QUESTION

A deep via is etched through silicon down to a buried oxide under pulsed bias. The oxide floor potential V drives the notch. During on-time t₁ it obeys dV/dt = (Uₛ − V)/a; during off-time t₂ it obeys dV/dt = −V/b. Here Uₛ > 0, and Uₛ, a and b are constant within a cycle.

Given: b = 50 ms, t₂ = 5 ms.
Assumed for the model: a = 2 ms, t₁ = 1 ms, Uₛ = 20 V.

Find the periodic peak Vₚ. Then predict how it responds to each change, made separately:
A. t₂ is doubled.
B. b is cut to one tenth.
C. t₁ is halved.
D. t₁ and t₂ are both cut to one tenth, so the duty cycle stays fixed.

SOLUTION

1. Periodic peak

Let x = t₁/a and y = t₂/b. The off-time takes the floor from Vₚ to Vₚe⁻ʸ. The next on-time must restore the peak:

Vₚ = Uₛ − (Uₛ − Vₚe⁻ʸ)e⁻ˣ

Solving for Vₚ:

Vₚ = Uₛ(1 − e⁻ˣ)/(1 − e⁻ˣ⁻ʸ)

The shortfall from Uₛ is

Δ = Uₛ − Vₚ = Uₛ(1 − e⁻ʸ)/(eˣ − e⁻ʸ)

The starting values are Vₚ = 17.4 V and Δ = 2.56 V.

2. Prediction by reasoning

A. A longer off-time drains more charge, so each on-time starts lower and Vₚ falls. Doubling y less than doubles 1 − e⁻ʸ, and it raises the denominator of Δ. Hence Δ grows by a factor below 2.

B. Faster discharge acts through y as well, so Vₚ falls. Now y grows tenfold, and by the same argument Δ grows by a factor below 10.

C. A shorter on-time restores less charge, so Vₚ falls. Since 1 − e⁻ˣ = (1 − e^(−x/2))(1 + e^(−x/2)), halving x leaves more than half of the numerator of Vₚ. The denominator shrinks. Hence Vₚ keeps more than half its value.

D. Charging and discharging per cycle both shrink, so their effects oppose. Multiply both times by s. Then

d(ln Vₚ)/ds = [g(sx) − g(sx + sy)]/s, with g(z) = z/(e^z − 1)

For z > 0, g decreases because 1 − z < e^(−z). The derivative is therefore positive, and shortening the cycle lowers Vₚ. As s → 0 the peak tends to

Uₛx/(x + y) = 16.7 V

so the fall cannot pass this floor.

3. Calculation

A. t₂ = 10 ms: Vₚ = 15.6 V, a fall of 1.81 V. Δ grows by a factor of 1.71.

B. b = 5 ms: Vₚ = 10.1 V, a fall of 7.31 V. Δ grows by a factor of 3.86.

C. t₁ = 0.500 ms: Vₚ = 15.0 V, a fall of 2.46 V. The peak keeps a fraction 0.859 of its value.

D. t₁ = 0.100 ms, t₂ = 0.500 ms: Vₚ = 16.7 V, a fall of 0.692 V. The peak stays above the floor.

How strongly does the peak depend on each time, and how much of that remains when the duty cycle is fixed? The plot shows Vₚ as t₂, b, t₁, or t₁ and t₂ together are multiplied by k, with Uₛ = 20 V, a = 2 ms and all other times held at their starting values (t₁ = 1 ms, t₂ = 5 ms, b = 50 ms). Shortening t₁ or b alone pulls the peak far down, as does lengthening t₂, whereas shortening t₁ and t₂ together only brings it down towards the fast-cycling floor.

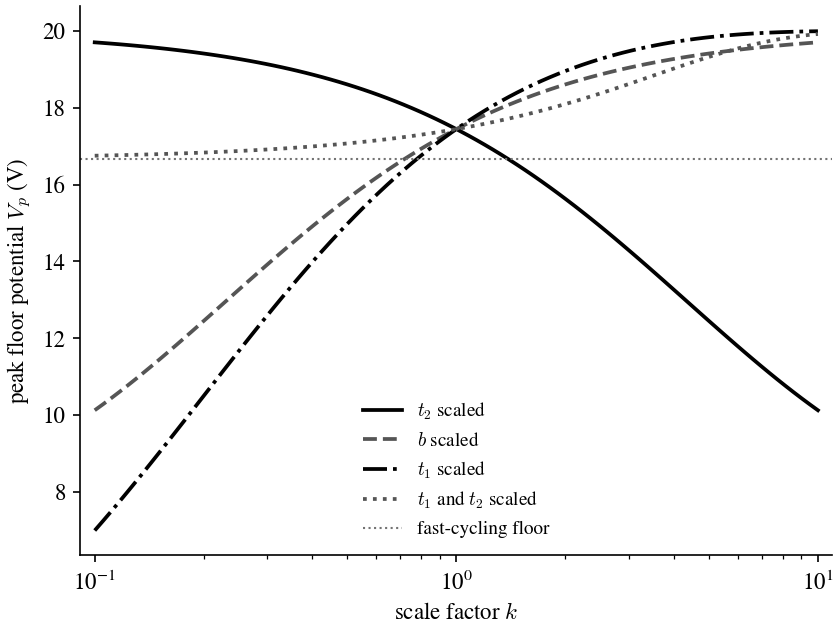

ANSWER

All four changes lower the peak floor potential Vₚ. In this model the falls rank B > C > A > D: doubling the off-time alone lowers the peak more than running the whole cycle ten times faster at fixed duty.